Counting compatibility triangles, joins and liquidus invariants in a ternary system

What you will derive

A ternary system has b solid phases on the perimeter of its composition triangle, the three corners included, and n solid phases inside. You will show that

number of compatibility triangles: T = 2n + b − 2
number of interior joins: J = 3n + b − 3

You will then show, under further premises about the liquid, that each triangle has one liquidus invariant. A model of Ti-Al-N with two MAX phases closes the guide.

Step 1. Premises and conventions

Pressure is fixed and there is no vapour. Compositions are atomic fractions, and g is the Gibbs energy per atom. For the subsolidus section the temperature is fixed too.

(a) Each solid is a point compound: it has one composition, and no two solids share a composition. Each corner is occupied by a solid.
(b) Each solid is stable: its g lies below that of every mixture of the other solids with the same overall composition.
(c) A plane that lies on or below all the solids in the space of composition and g touches at most three of them. Call such a plane a supporting plane.

A join is a two-phase segment between two solids. It is interior if it does not run along the perimeter. A compatibility triangle is a region in which three solids coexist.

Step 2. From energies to triangles

At each composition, equilibrium selects the mixture of solids with the lowest g. These lowest values form the lower convex hull of the finitely many phase points, a surface made of flat pieces.

Pause and predict: what shape does each flat piece have when projected onto the composition triangle?

A flat piece with non-zero area needs at least three phases that are not collinear. Premise (c) permits no more than three. Each piece is therefore a triangle, and together the pieces tile the composition triangle.

Can a phase sit inside one of these triangles, or partway along one of its sides? There the hull would equal the energy of a mixture of other phases. By (b) the phase would lie below that mixture, and so below the hull, which is impossible. Hence every phase is a corner of the tiling, and neighbouring triangles meet along whole sides.

Step 3. Two equations for two unknowns

The tiling has n + b points. The b points on the perimeter cut it into b segments, so the total number of sides is J + b.

Euler's formula for a triangulated disc, with the outside region not counted, reads points − sides + triangles = 1. Thus

(n + b) − (J + b) + T = 1, so J = n + T − 1.

Pause and predict: T triangles have 3T sides in all. How often does this count include each join?

An interior join borders two triangles, and a perimeter segment borders one:

3T = 2J + b.

Insert J from the first equation:

3T = 2n + 2T − 2 + b
T = 2n + b − 2.

Put this back into J = n + T − 1:

J = 3n + b − 3.

The energies decide which phases are joined, but they do not enter these totals.

Step 4. Check by angles

Add up the angles of all the triangles. The sum is πT.

Pause and predict: how much does each kind of point contribute?

Each interior phase is surrounded by an angle 2π. Each of the b − 3 perimeter phases that are not corners contributes π. The three corners together contribute π. Therefore

πT = 2πn + π(b − 3) + π,

which again gives T = 2n + b − 2.

Step 5. Add the liquid

Now let the temperature Θ vary. A liquidus invariant here means a liquid in equilibrium with three solids inside the ternary. Add these premises over a temperature interval:

(d) Premises (a) to (c) continue to hold, and the hull of the solids, constructed without the liquid, keeps the same triangles. No subsolidus reaction or polymorphic change intervenes.
(e) There is one liquid. Its energy g_L is continuous and strictly convex in composition, and smooth inside the composition triangle. On entering from the perimeter its slope tends to −∞. Its temperature derivative is continuous up to the perimeter.
(f) Take any compatibility triangle and extend the plane P through its three solids over all compositions. At the composition where g_L − P is smallest, the liquid has a higher entropy than the plane: s_L > s_P, where s_L = −∂g_L/∂Θ and s_P = −∂P/∂Θ. The plane energies vary smoothly with Θ.
(g) At the lower end of the interval g_L lies above every such plane. At the upper end it dips below each of them somewhere.

For one triangle, define

D(Θ) = minimum over composition of (g_L − P).

By (e) the minimum lies inside the composition triangle, at a single composition x*. It may lie outside the compatibility triangle, which is why P was extended.

Pause and predict: how does D change on heating?

At the minimum the composition derivatives of g_L − P vanish, so a shift of x* makes no first-order contribution. This is the envelope theorem, and it leaves

dD/dΘ = −(s_L − s_P) at x*.

By (f) this is negative. By (g) D starts positive and ends negative. It therefore passes through zero once.

At that temperature the liquid touches P at x* with equal value and equal slopes, so each component has the same chemical potential in the liquid and in the three solids. All other solids lie above P, and so does the liquid at every other composition. The four phases are in stable equilibrium, so each triangle supplies one invariant.

Could an invariant exist without a triangle? Its common tangent plane would be a supporting plane touching three solids. These cannot be collinear, because the middle one would then equal a mixture of the outer two, against (b). So the three solids form a compatibility triangle. Triangles and liquidus invariants correspond one to one:

number of liquidus invariants = T = 2n + b − 2.

Step 6. Does every solid have a primary field?

The primary field of a solid is the set of liquid compositions that coexist with that solid alone. Start at an invariant and choose one of its three solids. Tilt P slightly so that it still touches the chosen solid but passes just below the other two.

Pause and predict: does the liquid still find a temperature at which it touches the tilted plane?

Yes. D changes sign at the invariant, and a small enough tilt preserves the signs just below and just above that temperature. The tilted minimum therefore has a zero between them. The remaining solids stay above the plane, because they cleared P by finite amounts. At this zero the liquid coexists with the chosen solid alone. Since every solid is a corner of some triangle, every solid has a primary field.

Step 7. Test the slope on an ideal liquid

Let g_L − P = Σ xᵢ(hᵢ − Θsᵢ + kΘ ln xᵢ), with constant hᵢ, positive constant sᵢ, Boltzmann constant k and Σ xᵢ = 1. Setting the derivatives to zero under this constraint gives

xᵢ* = exp[−(hᵢ − Θsᵢ)/(kΘ)]/Z, where Z = Σ exp[−(hᵢ − Θsᵢ)/(kΘ)].

Substitution gives D = −kΘ ln Z. Differentiation then gives

dD/dΘ = −Σ xᵢ*(sᵢ − k ln xᵢ*).

The bracket is positive because ln xᵢ* is negative. The ideal liquid thus has the slope required in Step 5.

Step 8. Numerical illustration: a Ti-Al-N model

The model's list of stable phases is assumed. On the perimeter are Ti, Al, N, TiN, AlN and TiAl, so b = 6. Inside are the MAX phases Ti₂AlN and Ti₄AlN₃, so n = 2. The N corner is treated as a point solid, and the liquid is assumed to satisfy (d) to (g).

Pause and predict: where do the MAX compositions Tiₘ₊₁AlNₘ lie?

Their Ti fraction is (m + 1)/(2m + 2) = 1/2. TiN and TiAl have the same fraction, so both MAX phases lie on the straight line from TiN to TiAl. Ti₂AlN is also the midpoint between Ti and AlN, so by Step 2 no direct join links Ti to AlN.

The counts are

T = 2·2 + 6 − 2 = 8 triangles
J = 3·2 + 6 − 3 = 9 interior joins
liquidus invariants = 8

To see the triangles themselves, set g = 0 for the three corner phases and assume these formation energies per atom:

TiN: −1.7 eV
AlN: −1.6 eV
TiAl: −0.5 eV
Ti₂AlN: −1.25 eV
Ti₄AlN₃: −1.5 eV

With x the Al fraction and y the N fraction, the plane through three phases is P = α + βx + γy. A triple is a compatibility triangle if every other phase has a positive clearance g − P. The list gives each triangle's share of the total area and its smallest clearance per atom.

1. Ti, TiN, Ti₄AlN₃: share 0.0625, clearance 50 meV
2. Ti, Ti₄AlN₃, Ti₂AlN: share 0.0625, clearance 50 meV
3. Ti, Ti₂AlN, TiAl: share 0.1250, clearance 125 meV
4. N, TiN, AlN: share 0.2500, clearance 600 meV
5. TiN, Ti₄AlN₃, AlN: share 0.0625, clearance 50 meV
6. Ti₄AlN₃, Ti₂AlN, AlN: share 0.0625, clearance 50 meV
7. Ti₂AlN, TiAl, AlN: share 0.1250, clearance 100 meV
8. TiAl, Al, AlN: share 0.2500, clearance 50 meV

All clearances are positive, and the shares add up to 1, so no triangle is missing.

Pause and predict: which sides are shared by two triangles?

They are TiN–Ti₄AlN₃, Ti₄AlN₃–Ti₂AlN, Ti₂AlN–TiAl, Ti–Ti₄AlN₃, Ti–Ti₂AlN, TiN–AlN, Ti₄AlN₃–AlN, Ti₂AlN–AlN and TiAl–AlN. These are the 9 interior joins of the formula. The model's liquidus has 8 invariants, one for each triangle in the list.

Al fraction plus half the N fraction, u = x + y/2, runs from Ti on the left to Al on the right, with the N fraction y plotted upwards and the formation energies fixed at the values assumed above. Each coloured path follows sides of the tiling from Ti to Al, and together the paths draw the perimeter and all 9 interior joins. They enclose the 8 compatibility triangles, and every solid phase sits at a corner.

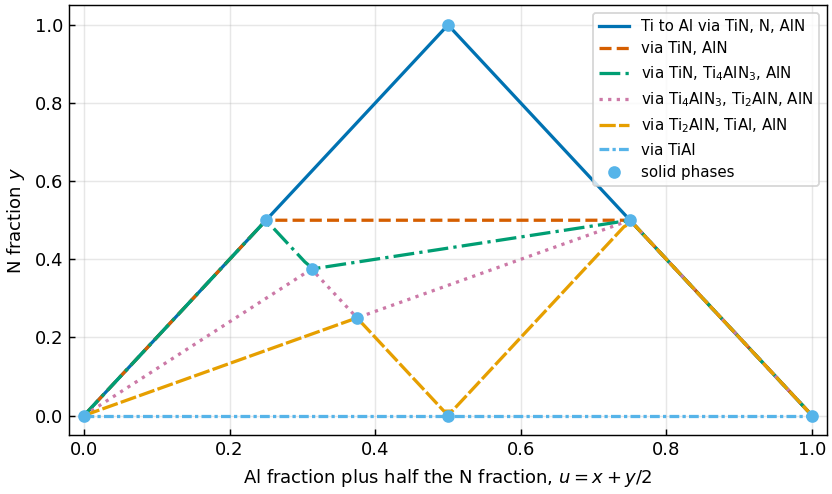

